# Appendix A. Energy descent under level shifting in the two-site Hubbard model of H₂

## A.1 Problem

The H₂ molecule is modelled by two orthonormal site orbitals, $i=1,2$, and the Hamiltonian

$$
\hat H=-t\sum_{\sigma}\left(c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma}\right)+U\sum_i \hat n_{i\uparrow}\hat n_{i\downarrow}.
$$

The hopping energy $t$ = 2 eV and the on-site repulsion $U$ = 10 eV are assumed parameters, and all numbers below belong to this model. The site energy is the zero of energy, and nuclear repulsion is omitted.

In unrestricted Hartree–Fock (UHF) theory, one spin-up and one spin-down electron each occupy a real orbital of their own. The density matrix is block diagonal, $D=D^\uparrow\oplus D^\downarrow$, and is called admissible if each block is a real symmetric $2\times2$ projector of rank one. With the Pauli matrices $\tau_x$ and $\tau_z$ in the site basis, such a block is

$$
D^\sigma=\tfrac12\left(1+\tau_x\cos\theta_\sigma+\tau_z\sin\theta_\sigma\right). \tag{A1}
$$

The site occupations are $(1\pm\sin\theta_\sigma)/2$, and $\theta_\sigma=0$ is the bonding orbital. The spin opposite to $\sigma$ is written $\bar\sigma$.

The Fock matrix is $F(D)=h+G(D)$, where $h$ is the hopping matrix and $G$ is the linear map that gives the mean field. Matrices carry the Frobenius norm, $\lVert X\rVert^2=\mathrm{Tr}\,X^{\mathsf T}X$, taken over both blocks unless a spin label is shown. The norm $\lVert G\rVert$ is the maximum of $\lVert G(X)\rVert/\lVert X\rVert$ over nonzero real symmetric block-diagonal $X$.

The level-shifted iteration takes $D_{n+1}$ to be the aufbau projector of $F(D_n)-bD_n$, which projects in each spin block on an eigenvector of the lowest eigenvalue. The shift $b\ge0$ is an energy. Write

$$
\Delta_n=D_{n+1}-D_n,\qquad E_n=E(D_n),\qquad r_n=\lVert[F(D_n),D_n]\rVert .
$$

The starting angles are $\theta_\uparrow$ = 0.5 rad and $\theta_\downarrow$ = 0.2 rad.

**(a)** Prove that $E_{n+1}\le E_n-\tfrac12(b-\lVert G\rVert)\lVert\Delta_n\rVert^2$, and find $\lVert G\rVert$.

**(b)** Show that for $b>\lVert G\rVert$ the sum of $\lVert\Delta_n\rVert^2$ is finite and $r_n\to0$. Evaluate the bounds for $b$ = 12 eV.

**(c)** Find what the iteration does for $b=0$.

**(d)** Carry out the iteration for $b$ = 12 eV, check the inequality, and find the limit and the asymptotic rate of convergence.

## A.2 Solution of (a): the descent inequality

In the UHF determinant, $\langle\hat n_{i\uparrow}\hat n_{i\downarrow}\rangle=D^\uparrow_{ii}D^\downarrow_{ii}$. The energy is therefore

$$
E(D)=\mathrm{Tr}\,hD+\tfrac12\mathrm{Tr}\,D\,G(D),\qquad h^\sigma=-t\tau_x,\qquad G(X)^\sigma=U\,\mathrm{diag}\left(X^{\bar\sigma}_{11},X^{\bar\sigma}_{22}\right). \tag{A2}
$$

The map $G$ is symmetric, $\mathrm{Tr}\,X\,G(Y)=\mathrm{Tr}\,Y\,G(X)$. Since $E$ is quadratic in $D$, its expansion in $\Delta=D'-D$ ends at second order:

$$
E(D')-E(D)=\mathrm{Tr}\,F\Delta+\tfrac12\mathrm{Tr}\,\Delta\,G(\Delta),\qquad F=F(D). \tag{A3}
$$

Let $D'$ be the aufbau projector of $F-bD$. By the Rayleigh–Ritz principle, applied to each block, $D'$ minimises $\mathrm{Tr}\,(F-bD)P$ over admissible $P$. The choice $P=D$ is admissible, so $\mathrm{Tr}\,(F-bD)\Delta\le0$, or

$$
\mathrm{Tr}\,F\Delta\le b\,\mathrm{Tr}\,D\Delta .
$$

Both $D$ and $D'$ are projectors of trace 2. Hence $\lVert\Delta\rVert^2=4-2\,\mathrm{Tr}\,DD'$ and

$$
\mathrm{Tr}\,D\Delta=\mathrm{Tr}\,DD'-2=-\tfrac12\lVert\Delta\rVert^2 . \tag{A4}
$$

The first-order term thus obeys

$$
\mathrm{Tr}\,F\Delta\le-\frac b2\lVert\Delta\rVert^2 .
$$

For the second-order term, the Cauchy–Schwarz inequality gives $\mathrm{Tr}\,\Delta\,G(\Delta)\le\lVert G\rVert\,\lVert\Delta\rVert^2$. Inserting both bounds in (A3) yields

$$
\boxed{E(D')\le E(D)-\frac{b-\lVert G\rVert}{2}\,\lVert D'-D\rVert^2 .} \tag{A5}
$$

The premises used are a quadratic energy with symmetric $G$, projectors of fixed rank in each spin block, and aufbau occupation of the shifted matrix. The proof puts no condition on the size of the step, and it holds for any choice of eigenvector if the lowest level is degenerate.

From (A2),

$$
\lVert G(X)\rVert^2=U^2\sum_{i,\sigma}\left(X^\sigma_{ii}\right)^2\le U^2\lVert X\rVert^2 ,
$$

with equality for diagonal $X$. Therefore $\lVert G\rVert=U$ = 10 eV. For $b$ = 12 eV, every step lowers the energy by at least $\lVert\Delta_n\rVert^2$ times $(b-U)/2$ = 1 eV.

## A.3 The iteration in terms of angles

Substituting (A1) in (A2) gives

$$
E=-t\left(\cos\theta_\uparrow+\cos\theta_\downarrow\right)+\frac U2\left(1+\sin\theta_\uparrow\sin\theta_\downarrow\right), \tag{A6}
$$

$$
F^\sigma=\frac U2-t\,\tau_x+\frac U2\sin\theta_{\bar\sigma}\,\tau_z .
$$

The shifted matrix $A=F-bD$ has the blocks

$$
A^\sigma=\frac{U-b}{2}-\frac12\left(x_\sigma\tau_x+z_\sigma\tau_z\right),\qquad x_\sigma=2t+b\cos\theta_\sigma,\qquad z_\sigma=b\sin\theta_\sigma-U\sin\theta_{\bar\sigma}. \tag{A7}
$$

The two eigenvalues of a block are separated by the gap $\gamma_\sigma=(x_\sigma^2+z_\sigma^2)^{1/2}$. The projector on the lower level has the form (A1) with $(\cos\theta'_\sigma,\sin\theta'_\sigma)=(x_\sigma,z_\sigma)/\gamma_\sigma$.

In the square $|\theta_\uparrow|,|\theta_\downarrow|\le\pi/2$, which contains the starting point, $x_\sigma\ge2t>0$. The new angles therefore lie in the same square, and the iteration is

$$
\theta'_\sigma=\arctan\frac{b\sin\theta_\sigma-U\sin\theta_{\bar\sigma}}{2t+b\cos\theta_\sigma}. \tag{A8}
$$

The step length follows from (A1):

$$
\lVert\Delta\rVert^2=\sum_\sigma\lVert\Delta^\sigma\rVert^2,\qquad \lVert\Delta^\sigma\rVert^2=1-\cos\left(\theta'_\sigma-\theta_\sigma\right). \tag{A9}
$$

With $[\tau_z,\tau_x]=2i\tau_y$, the commutator is $[F^\sigma,D^\sigma]=i\tau_y\,g_\sigma$, so that

$$
r^2=2\left(g_\uparrow^2+g_\downarrow^2\right),\qquad g_\sigma=t\sin\theta_\sigma+\frac U2\cos\theta_\sigma\sin\theta_{\bar\sigma}=\frac{\partial E}{\partial\theta_\sigma}. \tag{A10}
$$

The residual $r$ thus vanishes if and only if the energy is stationary.

## A.4 Solution of (b): summable steps and vanishing residual

Completing the squares in (A6) gives

$$
E=-\frac{2t^2}{U}+\frac U4\left[\left(\cos\theta_\uparrow-\frac{2t}{U}\right)^2+\left(\cos\theta_\downarrow-\frac{2t}{U}\right)^2+\left(\sin\theta_\uparrow+\sin\theta_\downarrow\right)^2\right].
$$

The data satisfy $U>2t$, so the bracket vanishes at $(\theta_\uparrow,\theta_\downarrow)=\pm(\theta_*,-\theta_*)$, where $\cos\theta_*=2t/U$ and $\theta_*$ = 1.159 rad. The UHF minimum is $E_{\min}=-2t^2/U$ = −0.800 eV.

For $b>U$, sum (A5) over the first $M$ steps. The energies telescope:

$$
\frac{b-U}{2}\sum_{n=0}^{M-1}\lVert\Delta_n\rVert^2\le E_0-E_M\le E_0-E_{\min}.
$$

The right side does not depend on $M$, so

$$
\sum_{n=0}^{\infty}\lVert\Delta_n\rVert^2\le S=\frac{2\,(E_0-E_{\min})}{b-U}, \tag{A11}
$$

and in particular $\lVert\Delta_n\rVert\to0$. Equation (A6) gives $E_0$ = 1.761 eV, so the dimensionless bound is $S$ = 2.56.

The matrix $A_n=F(D_n)-bD_n$ commutes with its own spectral projector $D_{n+1}$, and $D_n$ commutes with itself. Therefore

$$
[F(D_n),D_n]=[A_n,D_n]=-[A_n,\Delta_n].
$$

In the eigenbasis of $A^\sigma$, taking the commutator with $A^\sigma$ removes the diagonal elements of $\Delta^\sigma$ and multiplies the off-diagonal ones by $\pm\gamma_\sigma$. Hence $\lVert[A^\sigma,\Delta^\sigma]\rVert\le\gamma_\sigma\lVert\Delta^\sigma\rVert$.

By (A7), the vector $(x_\sigma,z_\sigma)$ is the sum of a vector of length $b$ and the vector $(2t,-U\sin\theta_{\bar\sigma})$. The triangle inequality gives $\gamma_\sigma\le b+W$, with $W=(4t^2+U^2)^{1/2}$ = 10.77 eV. It follows that

$$
r_n\le(b+W)\lVert\Delta_n\rVert\longrightarrow0 . \tag{A12}
$$

By (A11), at least one of the first $M$ steps has $\lVert\Delta_n\rVert^2\le S/M$. The smallest of the first $M$ residuals is therefore at most $C/\sqrt M$, where $C=(b+W)\sqrt S$ = 36.4 eV.

## A.5 Solution of (c): no shift

For $b=0$, (A8) becomes

$$
\tan\theta'_\sigma=-k\sin\theta_{\bar\sigma},\qquad k=\frac{U}{2t}, \tag{A13}
$$

with $k$ = 2.50. The first step leads to $\theta_\uparrow$ = −0.461 rad and $\theta_\downarrow$ = −0.875 rad. The energy rises from 1.761 eV to 3.635 eV.

For nonzero angles, the variable $w_\sigma=1/\sin^2\theta_\sigma=1+\cot^2\theta_\sigma$ makes the recursion linear:

$$
w'_\sigma=1+\frac{w_{\bar\sigma}}{k^2}. \tag{A14}
$$

Since $k>1$, the deviations from the fixed point $w_*=1/(1-k^{-2})=1/\sin^2\theta_*$ shrink by the factor $k^{-2}$ at each step. Both $|\theta_\sigma|$ therefore tend to $\theta_*$.

The starting angles have the same sign, and by (A13) both signs then reverse at every step. The iterates approach the two-cycle

$$
(\theta_*,\theta_*)\longleftrightarrow(-\theta_*,-\theta_*),
$$

in which the excess charge of both spins moves from one site to the other. On this cycle, (A6) gives $E=U-6t^2/U$ = 7.60 eV and (A10) gives $r=4t\sin\theta_*$ = 7.33 eV. The unshifted iteration does not converge from the given start.

## A.6 Solution of (d): shifted iteration

### First step

For $b$ = 12 eV, (A7) gives at the starting point

- spin up: $x_\uparrow$ = 14.53 eV, $z_\uparrow$ = 3.766 eV and $\gamma_\uparrow$ = 15.01 eV;
- spin down: $x_\downarrow$ = 15.76 eV, $z_\downarrow$ = −2.410 eV and $\gamma_\downarrow$ = 15.94 eV.

The new angles are $\theta_\uparrow$ = 0.2536 rad and $\theta_\downarrow$ = -0.1517 rad, and (A9) gives $\lVert\Delta_0\rVert^2$ = 0.0914. Inequality (A5) guarantees a decrease of 0.0914 eV. The decrease computed from (A6) is 0.864 eV.

The difference between the two can be traced term by term. Equation (A7) can be written $A^\sigma=\tfrac12(U-b+\gamma_\sigma)-\gamma_\sigma D'^\sigma$. Since $\mathrm{Tr}\,\Delta^\sigma=0$ and $\mathrm{Tr}\,D'^\sigma\Delta^\sigma=\tfrac12\lVert\Delta^\sigma\rVert^2$, it follows that $\mathrm{Tr}\,A^\sigma\Delta^\sigma=-\tfrac12\gamma_\sigma\lVert\Delta^\sigma\rVert^2$. Together with (A3) and (A4), this gives the identity

$$
E(D')-E(D)=-\frac b2\lVert\Delta\rVert^2-\frac12\sum_\sigma\gamma_\sigma\lVert\Delta^\sigma\rVert^2+\frac U2\prod_\sigma\left(\sin\theta'_\sigma-\sin\theta_\sigma\right). \tag{A15}
$$

In the first step the three terms are -0.5486 eV, -0.7148 eV and 0.3997 eV, with the sum -0.8636 eV. Inequality (A5) drops the second term and replaces the third by its upper bound $U\lVert\Delta_0\rVert^2/2$ = 0.4571 eV.

Keeping the second term and using $\gamma_\sigma\ge2t$ shows that, within the square, descent already holds for $b>U-2t$ = 6 eV. The condition $b>\lVert G\rVert$ is thus sufficient but not necessary.

The computed decrease $E_0-E_1$ lies above both lower bounds throughout the plot, which varies the shift $b$ with $t$ = 2 eV, $U$ = 10 eV and the starting angles held fixed. The bound $\tfrac12(b-U)\lVert\Delta_0\rVert^2$ from (A5) turns positive at $b=U$, and the sharper bound $\tfrac12(b+2t-U)\lVert\Delta_0\rVert^2$ at $b=U-2t$. From this start, the first step raises the energy only for still smaller shifts, by 1.87 eV at $b=0$.

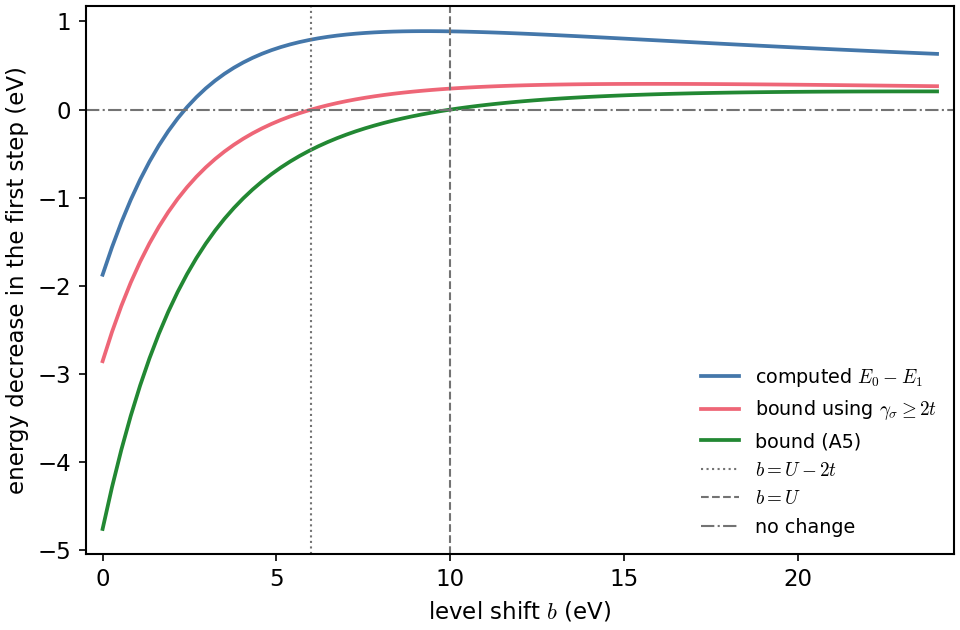

### Later steps

Repeated use of (A8) gives the following values.

| $n$ | $\theta_\uparrow$ (rad) | $\theta_\downarrow$ (rad) | $E_n$ (eV) | $E_n-E_{n+1}$ (eV) | $\tfrac12(b-U)\lVert\Delta_n\rVert^2$ (eV) | $r_n$ (eV) |
|---|---|---|---|---|---|---|
| 0 | 0.5000 | 0.2000 | 1.7609 | 0.864 | 0.0914 | 4.67 |
| 1 | 0.2536 | -0.1517 | 0.8973 | 0.114 | 0.00693 | 1.37 |
| 2 | 0.2819 | -0.2661 | 0.7836 | 0.158 | 0.00842 | 1.53 |
| 4 | 0.4776 | -0.4770 | 0.3920 | 0.296 | 0.0159 | 2.24 |
| 8 | 0.9461 | -0.9461 | -0.6292 | 0.0922 | 0.00512 | 1.50 |
| 12 | 1.1226 | -1.1226 | -0.7944 | 0.00338 | 1.89 × 10⁻⁴ | 0.301 |
| 16 | 1.1538 | -1.1538 | -0.7999 | 7.81 × 10⁻⁵ | 4.39 × 10⁻⁶ | 0.0460 |

In every row the decrease exceeds the guaranteed amount. The squared steps from $n=0$ to $16$ add up to 0.184, below the bound $S$ = 2.56. The residual $r_4$ is larger than $r_1$, so monotonic descent of the energy does not imply monotonic decay of the residual.

### The limit

The condition $g_\sigma=0$ excludes $\cos\theta_\sigma=0$, so the stationary points in the square are the fixed points of (A13). If one angle vanishes, so does the other. Otherwise the angles have opposite signs, and (A14) requires $w_\uparrow=w_\downarrow=w_*$. There are thus three stationary points: the two minima, and the restricted solution $\theta_\uparrow=\theta_\downarrow=0$ with energy $E_{\mathrm R}=U/2-2t$ = 1 eV. The Hessian of (A6) at the restricted solution has the eigenvalues $t\pm U/2$, so this point is a saddle.

The square is compact and $r$ is continuous, so by (A12) every accumulation point of the iterates is stationary. From some $n$ on, the iterates therefore lie in small, well-separated neighbourhoods of the three points. Since $\lVert\Delta_n\rVert\to0$, they eventually stay in one of these, and the sequence converges.

The energy $E_1$ = 0.897 eV is already below $E_{\mathrm R}$, which rules out the saddle. The sign pattern $\theta_\uparrow>0>\theta_\downarrow$, reached at $n=1$, is preserved by (A8). The limit is therefore $(\theta_*,-\theta_*)$, with energy −0.800 eV and site spin polarisations $D^\uparrow_{ii}-D^\downarrow_{ii}=\pm\sin\theta_*$, of magnitude 0.917.

A start in the square with $\theta_\uparrow=\theta_\downarrow$ keeps this equality under (A8) and converges to the saddle. The condition $b>\lVert G\rVert$ thus ensures a vanishing residual but does not by itself select a minimum.

### The rate

At the minimum, $(x_\sigma,z_\sigma)=(b+U)(\cos\theta_\sigma,\sin\theta_\sigma)$. Linearising (A8) there gives

$$
\delta\theta'_\sigma=\frac{\cos\theta_\sigma\,\delta z_\sigma-\sin\theta_\sigma\,\delta x_\sigma}{b+U}=\frac{b\,\delta\theta_\sigma-(4t^2/U)\,\delta\theta_{\bar\sigma}}{b+U}.
$$

The spin mode, $\delta\theta_\uparrow=-\delta\theta_\downarrow$, and the charge mode, $\delta\theta_\uparrow=\delta\theta_\downarrow$, are multiplied at each step by

$$
\lambda_{\mathrm s}=\frac{b+4t^2/U}{b+U},\qquad \lambda_{\mathrm c}=\frac{b-4t^2/U}{b+U},
$$

respectively. The data give $\lambda_{\mathrm s}$ = 0.618 and $\lambda_{\mathrm c}$ = 0.473. The larger factor sets the asymptotic rate, and the computed ratio $r_{17}/r_{16}$ = 0.620 agrees with it to within one per cent. Reducing the residual tenfold then takes $\ln10/\ln(1/\lambda_{\mathrm s})$ = 4.79 steps. Since $1-\lambda_{\mathrm s}=(U-4t^2/U)/(b+U)$, a larger shift raises the coefficient in (A5) but slows the final approach to the minimum.